\section*{Premises and conventions}

I want the electrostatic field in and around a dielectric body placed in a field that was uniform before the body was there. I treat two bodies of radius $a$: a sphere, and an infinitely long circular cylinder whose axis is perpendicular to the applied field. I work in SI units and assume the following.

\begin{enumerate}
\item The fields are static. Body and surrounding medium are linear, isotropic and homogeneous, with relative permittivities $\varepsilon>0$ and $\varepsilon_m>0$, and they meet at a sharp surface.
\item There is no free charge in either material or on the surface between them, and neither material conducts.
\item The medium is unbounded. Far from the body the field tends to $\mathbf E_0=E_0\hat{\mathbf x}$, with $E_0>0$.
\end{enumerate}

I put the origin at the centre of the sphere, or on the axis of the cylinder. For the cylinder nothing depends on the coordinate along the axis, so I work in the plane across it. Both cases then run in parallel if I write $d=3$ for the sphere and $d=2$ for the cylinder. The symbol $r$ is the distance from the centre ($d=3$) or from the axis ($d=2$), $\hat{\mathbf r}$ is the corresponding unit vector, and $x=r\cos\theta$.

\section*{The boundary-value problem}

Since $\nabla\times\mathbf E=0$, I can write $\mathbf E=-\nabla\phi$. In each material $\mathbf D=\varepsilon_0\varepsilon_i\mathbf E$ with constant $\varepsilon_i$, so $\nabla\cdot\mathbf D=0$ gives
\begin{equation}
\nabla^2\phi=0\qquad (r<a \text{ and } r>a).
\end{equation}
At the surface the tangential part of $\mathbf E$ and the normal part of $\mathbf D$ are continuous. With finite fields the first condition follows from a continuous potential, so I require
\begin{equation}
\phi_{\rm in}=\phi_{\rm out},\qquad
\varepsilon\,\frac{\partial\phi_{\rm in}}{\partial r}
=\varepsilon_m\,\frac{\partial\phi_{\rm out}}{\partial r}
\qquad (r=a).
\end{equation}
I fix the free constant in the potential by demanding $\phi+E_0x\to0$ as $r\to\infty$. Inside the body $\phi$ must be regular.

\section*{One solution is enough}

Before guessing a form, I check that the problem has at most one solution. Let $w$ be the difference of two solutions. It satisfies Laplace's equation in each region and both surface conditions, and it vanishes at infinity. I apply Green's first identity inside the body and in the shell $a<r<L$, and add the results with weights $\varepsilon$ and $\varepsilon_m$:
\begin{equation}
\begin{aligned}
\int_{r<a}\varepsilon|\nabla w|^2\,dV+\int_{a<r<L}\varepsilon_m|\nabla w|^2\,dV
={}&\oint_{r=a}w\left(\varepsilon\frac{\partial w_{\rm in}}{\partial r}
-\varepsilon_m\frac{\partial w_{\rm out}}{\partial r}\right)dS\\
&+\oint_{r=L}\varepsilon_m w\frac{\partial w}{\partial r}\,dS .
\end{aligned}
\end{equation}
For the cylinder these integrals are taken per unit length. The integral over $r=a$ vanishes by the second surface condition.

For the integral over $r=L$ I use the multipole expansion of a harmonic function that vanishes at infinity. Its leading possible term is of order $1/r$ in both geometries, so $w\,\partial w/\partial r$ is at most of order $L^{-3}$. The surface grows as $L^{d-1}$, and the integral is at most of order $L^{d-4}$, which tends to zero for $d=2$ and $d=3$. Because $\varepsilon$ and $\varepsilon_m$ are positive, $\nabla w=0$ everywhere. Then $w$ is constant in each region, continuous at the surface and zero at infinity, so $w=0$. Any solution I find is therefore the solution.

\section*{Form of the potential}

The applied potential is $-E_0x$, so I try $\phi=x\,f(r)$. The product rule gives
\begin{equation}
\begin{aligned}
\nabla^2(xf)&=x\nabla^2f+2\frac{\partial f}{\partial x}\\
&=x\left(f''+\frac{d-1}{r}f'\right)+\frac{2x}{r}f'
=x\left(f''+\frac{d+1}{r}f'\right).
\end{aligned}
\end{equation}
Laplace's equation thus requires $(r^{d+1}f')'=0$. Integrating twice, I get
\begin{equation}
f(r)=A+\frac{B}{r^d},
\end{equation}
with separate constants in the two regions.

Inside, the term $x/r^d$ is unbounded at $r\to0$, so its coefficient must vanish. I call the remaining constant $-E_{\rm in}$. Outside, the condition at infinity sets $A=-E_0$, and I write $B=\beta a^dE_0$ with a dimensionless $\beta$:
\begin{equation}
\phi_{\rm in}=-E_{\rm in}x,\qquad
\phi_{\rm out}=-E_0x+\beta a^dE_0\frac{x}{r^d}.
\end{equation}
The inner field is already seen to be uniform and parallel to $\mathbf E_0$. What remains is to find $E_{\rm in}$ and $\beta$.

\section*{Matching at the surface}

Each potential is proportional to $\cos\theta$, so each surface condition reduces to one equation. Continuity of $\phi$ at $r=a$ gives
\begin{equation}
E_{\rm in}=(1-\beta)E_0 .
\end{equation}
For the normal condition I use $x/r^d=r^{1-d}\cos\theta$, whose radial derivative is $-(d-1)r^{-d}\cos\theta$. Hence
\begin{equation}
\varepsilon E_{\rm in}=\varepsilon_m\left[1+(d-1)\beta\right]E_0 .
\end{equation}
Substituting the first equation into the second,
\begin{equation}
\varepsilon-\varepsilon_m=\beta\left[\varepsilon+(d-1)\varepsilon_m\right].
\end{equation}
The bracket is positive, so I may divide by it:
\begin{equation}
\beta=\frac{\varepsilon-\varepsilon_m}{\varepsilon+(d-1)\varepsilon_m},
\qquad
E_{\rm in}=\frac{d\,\varepsilon_m}{\varepsilon+(d-1)\varepsilon_m}\,E_0 .
\end{equation}

Written out for the two bodies, the inner fields are
\begin{equation}
E_{\rm in}^{\rm sphere}=\frac{3\varepsilon_m}{\varepsilon+2\varepsilon_m}E_0,
\qquad
E_{\rm in}^{\rm cylinder}=\frac{2\varepsilon_m}{\varepsilon+\varepsilon_m}E_0 .
\end{equation}
I define the strength $S=\beta a^d$ as the coefficient of $E_0x/r^d$ in the outer potential:
\begin{equation}
S^{\rm sphere}=a^3\frac{\varepsilon-\varepsilon_m}{\varepsilon+2\varepsilon_m},
\qquad
S^{\rm cylinder}=a^2\frac{\varepsilon-\varepsilon_m}{\varepsilon+\varepsilon_m}.
\end{equation}

Dividing numerator and denominator by $\varepsilon_m$ gives $E_{\rm in}/E_0=d/(\varepsilon/\varepsilon_m+d-1)$. This ratio falls as $\varepsilon/\varepsilon_m$ grows. It equals 1 when the permittivities match, and it stays below $d/(d-1)$, which is $3/2$ for the sphere and 2 for the cylinder.

The curves of $E_{\rm in}/E_0$ against $\varepsilon/\varepsilon_m$ for the two bodies cross where the permittivities match. To the left of the crossing the inner field is stronger in the cylinder, to the right it is stronger in the sphere. The radius $a$ need not be specified, since the ratio does not depend on it.

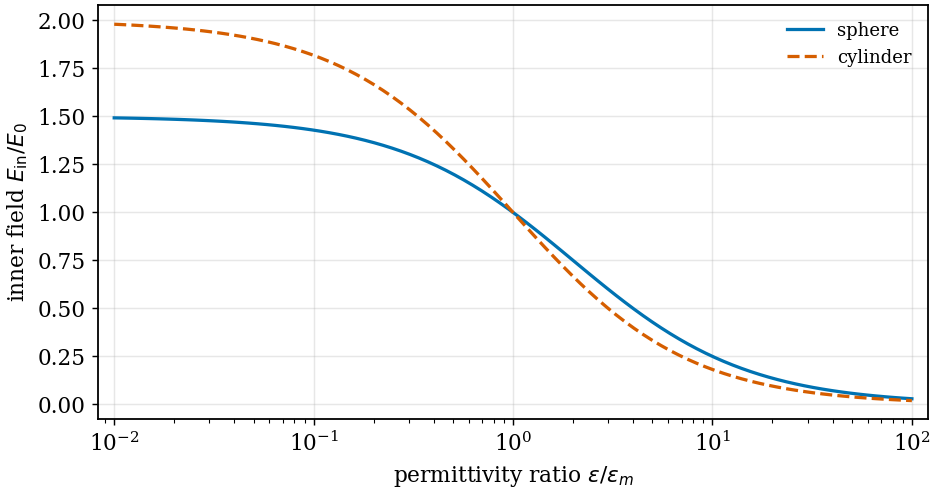

\section*{The outside field and its dipole moment}

Taking the negative gradient of $\phi_{\rm out}$, I find
\begin{equation}
\mathbf E_{\rm out}=\mathbf E_0
+\beta E_0\left(\frac{a}{r}\right)^d
\left(d\cos\theta\,\hat{\mathbf r}-\hat{\mathbf x}\right).
\end{equation}
To read off a moment, I compare the perturbing potential with that of a point dipole ($d=3$) or a line dipole ($d=2$) in the medium,
\begin{equation}
\phi_{\rm dip}=\frac{p\,x}{\Omega_d\,\varepsilon_0\varepsilon_m r^d},
\qquad \Omega_3=4\pi,\quad \Omega_2=2\pi .
\end{equation}
For the cylinder $p$ is a moment per unit length. The two potentials agree at every $r>a$ if
\begin{equation}
p=\Omega_d\,\varepsilon_0\varepsilon_m\,\beta a^dE_0 .
\end{equation}
The perturbation is therefore a pure dipole, with no higher multipole.

I can check this moment by a second route. Inside the body I split $\mathbf D=\varepsilon_0\varepsilon_m\mathbf E+\Delta\mathbf P$, where $\Delta\mathbf P=\varepsilon_0(\varepsilon-\varepsilon_m)\mathbf E_{\rm in}$ is the polarisation in excess of what the medium would have in the same field. The condition $\nabla\cdot\mathbf D=0$ then describes a source $\Delta\mathbf P$ embedded in a medium of permittivity $\varepsilon_m$ throughout. The volume of the body, or its cross-section, is $\Omega_da^d/d$, so the total excess moment is
\begin{equation}
\frac{\Omega_da^d}{d}\,\varepsilon_0(\varepsilon-\varepsilon_m)
\frac{d\,\varepsilon_m}{\varepsilon+(d-1)\varepsilon_m}E_0
=\Omega_d\,\varepsilon_0\varepsilon_m\,\beta a^dE_0 ,
\end{equation}
in agreement with $p$. So $p$ is the moment of the excess polarisation. It points against $\mathbf E_0$ when $\varepsilon<\varepsilon_m$.

\section*{Illustration: a silica bead in water}

I take a model silica bead in water, as one abrasive particle of a polishing slurry, and keep all the premises above. The relative permittivities are assumed: $\varepsilon=$ 4 for the bead and $\varepsilon_m=$ 80 for the water. The bead has radius $a=$ 50 nm, and the applied field is $E_0=$ 100 V/mm.

With $d=3$ the dipole coefficient is $\beta=$ −0.463. The field inside the bead is
\begin{equation}
E_{\rm in}=\frac{3\varepsilon_m}{\varepsilon+2\varepsilon_m}E_0
=146\ \text{V/mm},
\end{equation}
which is 1.46 times the applied field and below the bound of $3/2$.

Just outside the bead, at the poles $\theta=0$ and $\theta=\pi$, the field is $(1+2\beta)E_0=$ 7.32 V/mm. It is weaker than the inner field by the factor $\varepsilon/\varepsilon_m$, as continuity of the normal part of $\mathbf D$ requires. On the equator $\theta=\pi/2$ the field is tangential, and its value just outside, $(1-\beta)E_0$, equals the inner field.

The effective moment is $p=$ −322 $e\,$nm, where $e$ is the elementary charge. The minus sign says that it points against the applied field.

Finally, I ask how far the disturbance reaches. Since $|3\cos\theta\,\hat{\mathbf r}-\hat{\mathbf x}|^2=1+3\cos^2\theta$, at given $r$ the perturbation is largest on the polar axis, where its magnitude is $2|\beta|(a/r)^3E_0$. It drops to a fraction $\eta=$ 0.01 of $E_0$ at
\begin{equation}
r_\eta=a\left(\frac{2|\beta|}{\eta}\right)^{1/3}=226\ \text{nm}.
\end{equation}
Beyond this distance from the centre, the model bead changes the field by less than that fraction of $E_0$ in every direction.